# Decompression threshold for water condensation at the wafer edge

A bonding front moves towards the wafer edge and pushes the gas in the gap ahead of it. Where this gas leaves the gap, its pressure drops. The drop acts on the water vapour in two opposing ways: expansion cools the gas, which lowers the saturation pressure, and it dilutes the vapour, which lowers the vapour pressure. The threshold is the pressure drop at which the vapour reaches a chosen degree of saturation.

## Conventions and result

Consider a parcel of moist gas just before it decompresses. It has total pressure $p$, absolute temperature $T$ and relative humidity $\varphi$, written as a fraction. Its pressure then falls to $p-\Delta p$, so $\Delta p>0$ denotes a drop. The other symbols are:

- $p_v$ is the partial pressure of water vapour, and $p_s(T)$ is its saturation pressure over a flat liquid surface.
- $r=p_v/p_s(T)$ is the saturation ratio. It equals $\varphi$ at the start and $S$ at the threshold, with $S>\varphi$. The value $S=1$ means saturation.
- $\gamma=C_p/C_V$ is the heat capacity ratio of the moist gas, with molar heat capacities $C_p$ and $C_V$.
- $L$ is the molar latent heat of vaporisation, and $R$ is the gas constant.

Four abbreviations keep the algebra short:

$$
\delta=\frac{\Delta p}{p},\qquad \kappa=\frac{\gamma-1}{\gamma},\qquad \ell=\frac{L}{RT},\qquad \Lambda=\ln\frac{S}{\varphi}.
$$

For a small reversible adiabatic drop and $\kappa\ell>1$, the threshold is

$$
\boxed{\frac{\Delta p}{p}=\frac{\ln(S/\varphi)}{\dfrac{(\gamma-1)L}{\gamma RT}-1}=\frac{\Lambda}{\kappa\ell-1}}
\tag{1}
$$

The first derivation follows the gas through a finite expansion and compares its vapour pressure with the saturation curve. The second works at the starting state with chemical potentials and does not take the slope of the saturation curve as an input.

## First derivation: follow the gas along its path

### Step 1: temperature after the drop

For one mole of ideal gas in a reversible adiabatic change, the first law reads

$$
C_V\,dT'=-p'\,dV.
$$

Primes mark the running values between the initial and final states. Differentiating $p'V=RT'$ gives $p'\,dV=R\,dT'-V\,dp'$. Inserting this into the first law gives

$$
(C_V+R)\,dT'=V\,dp'=\frac{RT'}{p'}\,dp'.
$$

For an ideal gas $C_p=C_V+R$, so $C_p=\gamma R/(\gamma-1)=R/\kappa$. Therefore

$$
\frac{dT'}{T'}=\kappa\,\frac{dp'}{p'}.
$$

With constant $\gamma$, integration from $p$ to $p(1-\delta)$ gives the final temperature

$$
T_1=T(1-\delta)^{\kappa}.
\tag{2}
$$

### Step 2: vapour pressure after the drop

Until the threshold is reached, no water leaves or enters the gas. The mole fraction of vapour is then constant, and the partial pressure scales with the total pressure:

$$
\ln\frac{p_{v,1}}{p_{v,0}}=\ln(1-\delta).
\tag{3}
$$

The subscripts 0 and 1 mark the initial and final states. The logarithm is negative, so this contribution moves the vapour away from saturation.

### Step 3: saturation pressure after the drop

For an ideal vapour and a liquid of negligible molar volume, the Clausius–Clapeyron equation is

$$
\frac{d\ln p_s}{dT'}=\frac{L}{RT'^2}.
$$

With constant $L$, integration from $T$ to $T_1$ gives

$$
\ln\frac{p_s(T_1)}{p_s(T)}
=-\frac{L}{R}\left(\frac{1}{T_1}-\frac{1}{T}\right)
=-\ell\left[(1-\delta)^{-\kappa}-1\right].
\tag{4}
$$

The last form uses equation (2). The saturation pressure falls because $T_1<T$.

### Step 4: impose the threshold

The logarithm of the saturation ratio changes by equation (3) minus equation (4). Setting this change equal to $\ln S-\ln\varphi$ gives the finite-drop condition

$$
\Lambda=\ell\left[(1-\delta)^{-\kappa}-1\right]+\ln(1-\delta).
\tag{5}
$$

For small $\delta$, the two parts expand as

$$
(1-\delta)^{-\kappa}-1=\kappa\delta+\frac{\kappa(\kappa+1)}{2}\delta^2+\dots,
\qquad
\ln(1-\delta)=-\delta-\frac{\delta^2}{2}-\dots
$$

Keeping the first order leaves $\Lambda=(\kappa\ell-1)\delta$. Division by $\kappa\ell-1$ gives equation (1).

## Second derivation: the driving force for condensation

### Step 1: express saturation as a chemical potential difference

Let $\mu_v$ and $\mu_l$ be the molar chemical potentials of water in the vapour and in the liquid. Define the driving force for condensation as

$$
A=\mu_v-\mu_l.
$$

A positive $A$ favours transfer from vapour to liquid. For an ideal vapour at fixed temperature,

$$
\mu_v(T,p_v)=\mu_v(T,p_s)+RT\ln\frac{p_v}{p_s}.
$$

With the molar volume of the liquid set to zero, $\mu_l$ depends on temperature but not on pressure. Equilibrium at saturation means $\mu_v(T,p_s)=\mu_l(T)$. Hence

$$
\frac{A}{RT}=\ln r.
\tag{6}
$$

The task is now to find how $A/(RT)$ responds to a change of pressure at constant entropy.

### Step 2: differentiate the driving force

The Gibbs–Helmholtz relation states that, at fixed pressure,

$$
\frac{\partial}{\partial T}\left(\frac{\mu}{T}\right)=-\frac{h}{T^2},
$$

where $h$ is the molar enthalpy. Apply it to both phases and subtract. The enthalpy difference $h_v-h_l$ is the latent heat $L$ at temperature $T$, so the temperature derivative of $A/(RT)$ at fixed $p_v$ is $-L/(RT^2)$.

At fixed temperature, $d\mu_v=RT\,dp_v/p_v$ and $d\mu_l=0$. Adding the two contributions gives

$$
d\left(\frac{A}{RT}\right)=-\frac{L}{RT^2}\,dT+\frac{dp_v}{p_v}.
\tag{7}
$$

### Step 3: find the cooling rate from a Maxwell relation

For one mole of the gas mixture at fixed composition, the enthalpy $H$ obeys $dH=T\,ds+V\,dp$, where $s$ is the molar entropy. Equality of the mixed second derivatives of $H$ gives

$$
\left(\frac{\partial T}{\partial p}\right)_s
=\left(\frac{\partial V}{\partial s}\right)_p
=\frac{(\partial V/\partial T)_p}{(\partial s/\partial T)_p}.
$$

The ideal gas law supplies $(\partial V/\partial T)_p=R/p$. The definition of heat capacity supplies $(\partial s/\partial T)_p=C_p/T$. Therefore

$$
\left(\frac{\partial T}{\partial p}\right)_s=\frac{RT}{pC_p}=\kappa\frac{T}{p}.
\tag{8}
$$

### Step 4: take the pressure step

At constant composition, $dp_v/p_v=dp/p$. Inserting this and equation (8) into equation (7), and using equation (6), gives

$$
\left(\frac{\partial\ln r}{\partial\ln p}\right)_s=1-\kappa\ell.
\tag{9}
$$

The pressure changes by $-\Delta p$. To first order, the change of $\ln r$ is therefore

$$
\ln S-\ln\varphi=(1-\kappa\ell)\left(-\frac{\Delta p}{p}\right)
=(\kappa\ell-1)\frac{\Delta p}{p}.
$$

Solving for $\Delta p/p$ gives equation (1) again.

## What each route assumes

Both routes share these premises:

1. The moist gas and its vapour are ideal, and the composition is fixed until the threshold.
2. The drop is adiabatic and reversible.
3. The saturation reference is a flat liquid surface, and the molar volume of the liquid is set to zero.
4. $\kappa\ell>1$, so that cooling outweighs dilution in a small drop.

They differ in the following points:

| Point | First derivation | Second derivation |
|---|---|---|
| Source of the cooling | First law, integrated | Maxwell relation, local |
| Source of the saturation effect | Clausius–Clapeyron equation | Gibbs–Helmholtz relation |
| Latent heat $L$ | Constant from $T$ to $T_1$ | Value at the initial $T$ |
| Heat capacity ratio $\gamma$ | Constant along the path | Value at the initial state |
| Use of a small drop | Expansion of equation (5) | First-order step from equation (9) |
| Result before that step | Finite-drop condition | Slope at the initial state |

The second route thus permits $L$ and $\gamma$ to vary smoothly with temperature. The first needs them constant, and in return it yields equation (5), which holds without the small-drop premise.

For an adiabatic drop, reversibility fixes the amount of cooling through equation (2). Suppose instead that the ideal gas is throttled without heat exchange and with equal kinetic energy before and after. Its enthalpy is then unchanged. Since the enthalpy of an ideal gas of fixed composition depends on temperature alone, $T$ is unchanged too. The saturation ratio falls to $\varphi(1-\delta)$, and the gas moves away from condensation.

## Clean-room air at the wafer edge

Take air at 295 K and 45 percent relative humidity just before decompression, with $S=1$. The model uses an assumed heat capacity ratio $\gamma=$ 1.4, an assumed latent heat $L=$ 44 kJ/mol and an assumed initial pressure of 100 kPa. The numerical thresholds below belong to this model gas.

The intermediate values are:

- $\kappa=$ 0.286
- $\ell=$ 17.9
- $\kappa\ell=$ 5.13
- $\Lambda=$ 0.799

In equation (1), cooling therefore contributes 5.13 to the denominator of the threshold, and dilution subtracts 1. Equation (1) gives

$$
\frac{\Delta p}{p}=0.194,
$$

which corresponds to a pressure drop of 19.4 kPa.

### Check the small-drop premise

The starting humidity sets $\Lambda$, so it also decides whether the drop is small. Solving equation (5) numerically for the same inputs gives $\delta=$ 0.171, or a drop of 17.1 kPa. The gas then has a temperature of 280 K, which is 15.4 K below its starting value. The linear threshold is 13.4 percent larger than the finite-drop threshold.

The sign of this difference follows from equation (5). Put $y=-\ln(1-\delta)$, which turns the condition into

$$
\Lambda=G(y),\qquad G(y)=\ell\left(e^{\kappa y}-1\right)-y.
$$

For $\kappa\ell>1$, the slope $G'(0)=\kappa\ell-1$ is positive, and $G''(y)=\ell\kappa^2e^{\kappa y}$ is positive as well. Thus $G$ rises without bound from $G(0)=0$, and there is one positive root $y_*$ for each $\Lambda>0$.

For $y>0$, the inequality $e^{\kappa y}>1+\kappa y$ gives $G(y)>(\kappa\ell-1)y$. At the root this means $y_*<\Lambda/(\kappa\ell-1)$. The corresponding pressure fraction is $\delta_*=1-e^{-y_*}<y_*$. Together,

$$
\delta_*<\frac{\Lambda}{\kappa\ell-1}.
$$

Under the premises of the first derivation, the linear formula therefore places the threshold too high. A drop below the linear value can already reach saturation, so a process limit for this model should come from equation (5).

A second-order formula avoids the numerical root. Write $\delta_1=\Lambda/(\kappa\ell-1)$ and collect the quadratic terms of equation (5):

$$
\Lambda=(\kappa\ell-1)\delta+\frac{\kappa(\kappa+1)\ell-1}{2}\delta^2+\dots
$$

Inverting this series gives

$$
\delta=\delta_1-\frac{\kappa(\kappa+1)\ell-1}{2(\kappa\ell-1)}\,\delta_1^2+\dots
\tag{10}
$$

For the present inputs, equation (10) gives 0.168, which is closer to the finite-drop value than the linear result is.

The same calculation at other chosen humidities, with all other inputs unchanged, gives:

| Relative humidity (percent) | Linear $\Delta p/p$ (percent) | Finite-drop $\Delta p/p$ (percent) |
|---:|---:|---:|
| 45 | 19.4 | 17.1 |
| 60 | 12.4 | 11.4 |
| 80 | 5.41 | 5.22 |
| 95 | 1.24 | 1.23 |

Down the table, $\Lambda$ decreases and the ratio of the two thresholds moves towards 1.

The linear threshold lies above the finite-drop threshold throughout the plotted range, and the gap between them narrows as the starting humidity rises. The curves show equation (1) and the numerical root of equation (5) against the relative humidity just before the drop, with $S=1$, $T=$ 295 K, $\gamma=$ 1.4 and $L=$ 44 kJ/mol held fixed.

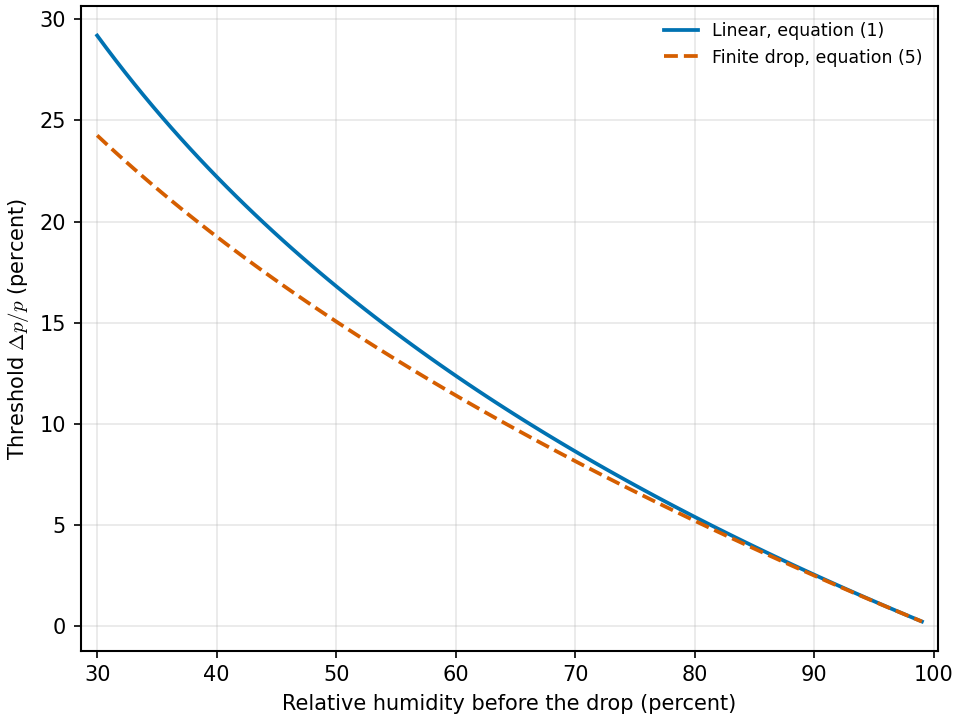

## When the front first compresses the gas

In equation (1), $\varphi$ is the humidity just before the drop. If the front has compressed clean-room air beforehand, this value can differ from the room humidity $\varphi_a$.

Suppose the wafers hold the gas at $T$ while its pressure rises from the room pressure $p_a$ to $p$. No water condenses or adsorbs during compression. The vapour pressure then rises in proportion to the total pressure, and

$$
\varphi=\varphi_a\frac{p}{p_a},\qquad \varphi<1.
$$

Now let the gas expand reversibly and adiabatically back to $p_a$, so that $1-\delta=p_a/p$. Substitution into equation (5) gives

$$
\ln\frac{S}{\varphi_a}-\ln\frac{p}{p_a}
=\ell\left[\left(\frac{p}{p_a}\right)^\kappa-1\right]-\ln\frac{p}{p_a}.
$$

The logarithms of the pressure ratio cancel, because the vapour pressure returns to its room value. The threshold pressure ratio is

$$
\frac{p}{p_a}=\left[1+\frac{\ln(S/\varphi_a)}{\ell}\right]^{1/\kappa}.
\tag{11}
$$

Take $\varphi_a$ as 45 percent, keep the other model inputs, and use the assumed 100 kPa as the room pressure. Equation (11) gives $p/p_a=$ 1.16, an overpressure of 16.5 kPa. Just before release, the relative humidity is 52.4 percent.

## When the wafers return heat during the drop

Heat from the wafers reduces the cooling. Represent this by a constant fraction $f$ of the adiabatic cooling rate:

$$
\frac{dT'}{T'}=f\kappa\frac{dp'}{p'},\qquad 0\le f\le1.
$$

Steps 2 to 4 of the first derivation remain valid with $\kappa$ replaced by $f\kappa$. The linear threshold becomes

$$
\frac{\Delta p}{p}=\frac{\Lambda}{f\kappa\ell-1},
\qquad f>\frac{1}{\kappa\ell}.
$$

For the model gas, cooling outweighs dilution in a small drop when $f$ exceeds 0.195. With an assumed $f=$ 0.5, the finite-drop condition with $f\kappa$ gives $\Delta p/p=$ 0.383, compared with 0.171 for the adiabatic drop. Heat return thus raises the decompression threshold in this model.